Dear colleague,

An electron whose energy lies in the gap of your gate oxide has a wave function that decays into the film. In the two-band model below, the decay constant follows from the gap, one effective mass and the position of the energy in the gap. The derivation below uses two bands on an equal footing, and its result is the Franz dispersion.

\textbf{Premises and conventions.} The film occupies $0\le x\le d$, with $x$ along the film normal, and the wave vector parallel to the interface is zero. I assume the following.

(i) Inside the film the electron moves in a local, periodic potential $V(\mathbf r)$ with inversion symmetry. There is no electric field, and spin-orbit coupling is left out.

(ii) The conduction edge $E_c$ and the valence edge $E_v$ both lie at $k=0$. Apart from spin they are nondegenerate. Their periodic functions $u_c$ and $u_v$ are orthonormal over a cell, have opposite parity, and are coupled by the momentum operator $p_x$.

(iii) These two functions alone are kept, and their Hamiltonian matrix is kept to first order in $k$. The free-electron term $\hbar^2k^2/2m_e$ and the influence of all other bands are thereby left out.

The gap is $E_g=E_c-E_v>0$, and $\kappa>0$ denotes the decay constant of the amplitude, so that the density decays with $2\kappa$.

\textbf{From the crystal to a two-by-two matrix.} Write the wave function as $\psi=e^{ikx}u(\mathbf r)$ with $u$ periodic. For any complex number $k$, the product rule gives
\begin{equation}
e^{-ikx}\,p_x\,e^{ikx}=p_x+\hbar k .
\end{equation}
The Schr\"odinger equation for $\psi$ therefore becomes an equation for $u$:
\begin{equation}
\left[\frac{p^2}{2m_e}+V+\frac{\hbar k}{m_e}\,p_x+\frac{\hbar^2k^2}{2m_e}\right]u=E\,u .
\end{equation}
Now insert $u=a\,u_c+b\,u_v$ and project onto $u_c$ and $u_v$. The first two terms give $E_c$ and $E_v$ on the diagonal. The operator $p_x$ is odd under inversion, so its diagonal elements vanish and its element between the two edges survives. Choose the phase of $u_v$ such that
\begin{equation}
P=\frac{\hbar}{m_e}\langle u_c|p_x|u_v\rangle>0 .
\end{equation}
Since $p_x$ is Hermitian on periodic functions, the reverse element has the same value. With premise (iii) the result is
\begin{equation}
\begin{pmatrix}E_c & Pk\\ Pk & E_v\end{pmatrix}
\begin{pmatrix}a\\ b\end{pmatrix}
=E\begin{pmatrix}a\\ b\end{pmatrix}.
\label{eq:matrix}
\end{equation}
A nonzero solution requires a vanishing determinant:
\begin{equation}
(E-E_c)(E-E_v)=P^2k^2 .
\label{eq:secular}
\end{equation}

\textbf{Fixing the coupling by the edge mass.} For real $k$, equation \eqref{eq:secular} is a quadratic equation for $E$, with the roots
\begin{equation}
E_\pm(k)=\frac{E_c+E_v}{2}\pm\sqrt{\frac{E_g^2}{4}+P^2k^2}.
\end{equation}
The two bands are mirror images about midgap. Expanding the square root at small $k$ gives
\begin{equation}
E_+\simeq E_c+\frac{P^2k^2}{E_g},\qquad
E_-\simeq E_v-\frac{P^2k^2}{E_g}.
\end{equation}
Define the electron mass $m$ at the conduction edge by $E_+\simeq E_c+\hbar^2k^2/2m$, and the hole mass at the valence edge with the opposite sign of the energy. Both masses are then equal, and comparison of the coefficients yields
\begin{equation}
P^2=\frac{\hbar^2E_g}{2m}.
\label{eq:P}
\end{equation}

\textbf{The evanescent branch.} Let $E_v<E<E_c$. The left side of \eqref{eq:secular} is then negative, so $k^2$ is negative and $k=\pm i\kappa$. In an infinite crystal such a solution would grow without bound on one side. In a film of finite thickness it stays bounded and is admissible. Setting $k^2=-\kappa^2$ and using \eqref{eq:P}, we obtain the Franz dispersion:
\begin{equation}
\boxed{\;\kappa^2=\frac{2m}{\hbar^2}\,\frac{(E-E_v)(E_c-E)}{E_g}\;}
\label{eq:franz}
\end{equation}
The choice $k=+i\kappa$ gives the solution that decays with increasing $x$, $\psi=e^{-\kappa x}u(\mathbf r)$.

\textbf{Where the decay is fastest.} Measure the energy from midgap, $\varepsilon=E-(E_c+E_v)/2$. Then $E-E_v=E_g/2+\varepsilon$ and $E_c-E=E_g/2-\varepsilon$, and \eqref{eq:franz} becomes
\begin{equation}
\kappa^2=\frac{mE_g}{2\hbar^2}\left[1-\left(\frac{2\varepsilon}{E_g}\right)^2\right].
\end{equation}
The bracket is largest at $\varepsilon=0$. Hence the amplitude decays fastest at midgap, with
\begin{equation}
\kappa_{\max}=\frac{1}{\hbar}\sqrt{\frac{mE_g}{2}} ,
\label{eq:max}
\end{equation}
and $\kappa$ falls to zero at both edges. Plotted against $\varepsilon$, it traces half an ellipse.

The composition of the state changes along this branch. The second row of \eqref{eq:matrix} gives $b/a=iP\kappa/(E-E_v)$, and with \eqref{eq:P} and \eqref{eq:franz} this leads to
\begin{equation}
\left|\frac{b}{a}\right|^2=\frac{E_c-E}{E-E_v}.
\end{equation}
Near the conduction edge the state consists mainly of $u_c$, near the valence edge mainly of $u_v$, and at midgap both have equal weight.

\textbf{The same result in terms of the distances to the band edges.} Suppose the electron arrives from the conduction edge of the adjoining semiconductor. Then $\phi_e=E_c-E$ is the conduction-band offset, and $\phi_h=E-E_v=E_g-\phi_e$ is the distance from the same energy down to the oxide's valence edge. Define the decay constants that a single parabolic band of mass $m$ would give from either side:
\begin{equation}
\kappa_e=\frac{\sqrt{2m\phi_e}}{\hbar},\qquad
\kappa_h=\frac{\sqrt{2m\phi_h}}{\hbar}.
\end{equation}
Because $1/\phi_e+1/\phi_h=E_g/(\phi_e\phi_h)$, equation \eqref{eq:franz} is equivalent to
\begin{equation}
\frac{1}{\kappa^2}=\frac{1}{\kappa_e^2}+\frac{1}{\kappa_h^2}.
\end{equation}
The squared decay lengths add, so $\kappa$ is smaller than either one-band value. The ratio to the conduction-band parabola is
\begin{equation}
\frac{\kappa^2}{\kappa_e^2}=\frac{\phi_h}{E_g}<1 .
\label{eq:ratio}
\end{equation}

This has a direct consequence for evaluating a decay constant. If $\kappa$ obeys \eqref{eq:franz} but is interpreted with the parabolic formula at a known $\phi_e$, the mass obtained is
\begin{equation}
m_{\mathrm{fit}}=\frac{\hbar^2\kappa^2}{2\phi_e}=m\,\frac{\phi_h}{E_g},
\label{eq:fit}
\end{equation}
which is smaller than the edge mass and depends on the offset.

The offset also controls the sign of the energy dependence. Differentiating \eqref{eq:franz} at fixed band edges gives
\begin{equation}
\frac{d\kappa^2}{dE}=\frac{2m}{\hbar^2E_g}\,(\phi_e-\phi_h).
\end{equation}
Above midgap, where $\phi_e<\phi_h$, raising the electron energy lengthens the decay. Below midgap it shortens it.

\textbf{Illustration: a La$_2$O$_3$ film.} Take a film of 4 lattice periods along the $c$ axis of A-type La$_2$O$_3$, with the $c$ axis along $x$. The compiled value $c=6.13$~\AA\ (Rustad 2011) gives a thickness $d=2.45$~nm. For the electronic part I use a model with an assumed gap $E_g=6$~eV, an assumed edge mass $m=0.3\,m_e$ and an assumed conduction-band offset $\phi_e=2$~eV. The decay constants below are therefore results of the model.

The remaining distance to the valence edge is $\phi_h=4$~eV, and \eqref{eq:franz} gives
\begin{equation}
\kappa=3.24\ \mathrm{nm}^{-1},
\end{equation}
while \eqref{eq:max} gives $\kappa_{\max}=3.44\ \mathrm{nm}^{-1}$ at midgap. The conduction-band parabola with the same edge mass would give $\kappa_e=3.97\ \mathrm{nm}^{-1}$, which exceeds even the midgap maximum.

The offset $\phi_e$ is varied across the whole gap in the plot of $\kappa$, $\kappa_e$ and $\kappa_h$, with $E_g=6$ eV and $m=0.3\,m_e$ held fixed. The Franz curve follows the parabola of the nearer band close to each edge and stays below both parabolas in between, with its maximum at midgap, where they cross.

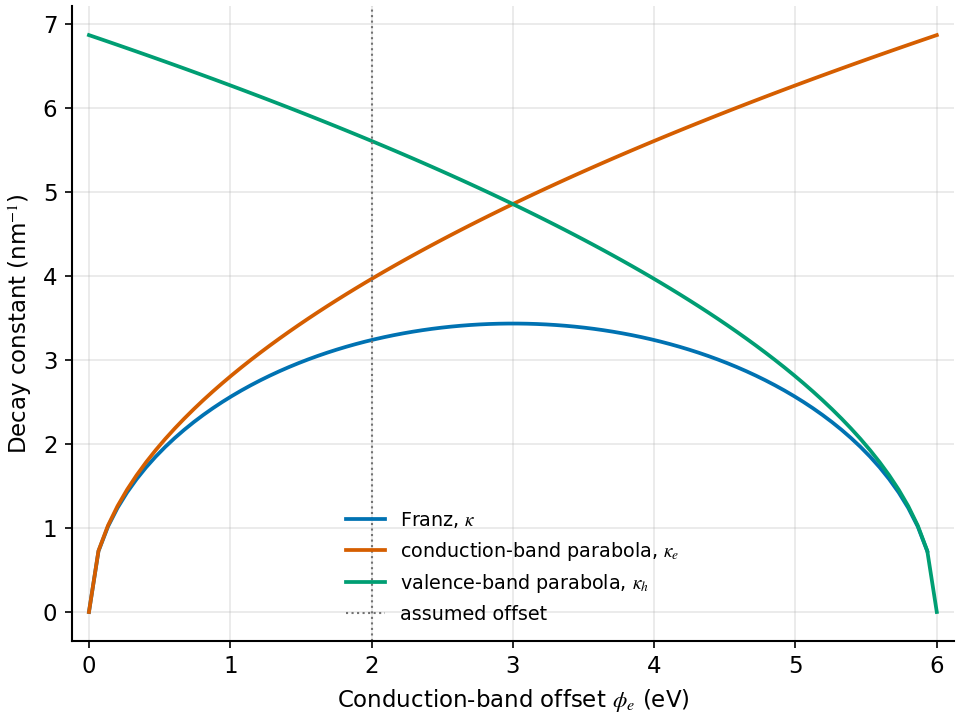

Since $u$ repeats after each period $c$, the density of the decaying solution at equivalent points separated by $d=4c$ changes by the factor $e^{-2\kappa d}$. Expressed in decades, the drop is $2\kappa d/\ln 10$:

\begin{center}
\begin{tabular}{lc}
Decay constant used & Drop in density (decades)\\
\hline
Franz, at the assumed offset & 6.90\\
Franz, at midgap & 7.32\\
Parabola, at the assumed offset & 8.45
\end{tabular}
\end{center}

At the assumed offset, the parabola thus overstates the drop by 1.55 decades. Read through \eqref{eq:fit}, the Franz decay constant would yield a fitted mass of $0.200\,m_e$ in place of the edge mass $0.3\,m_e$.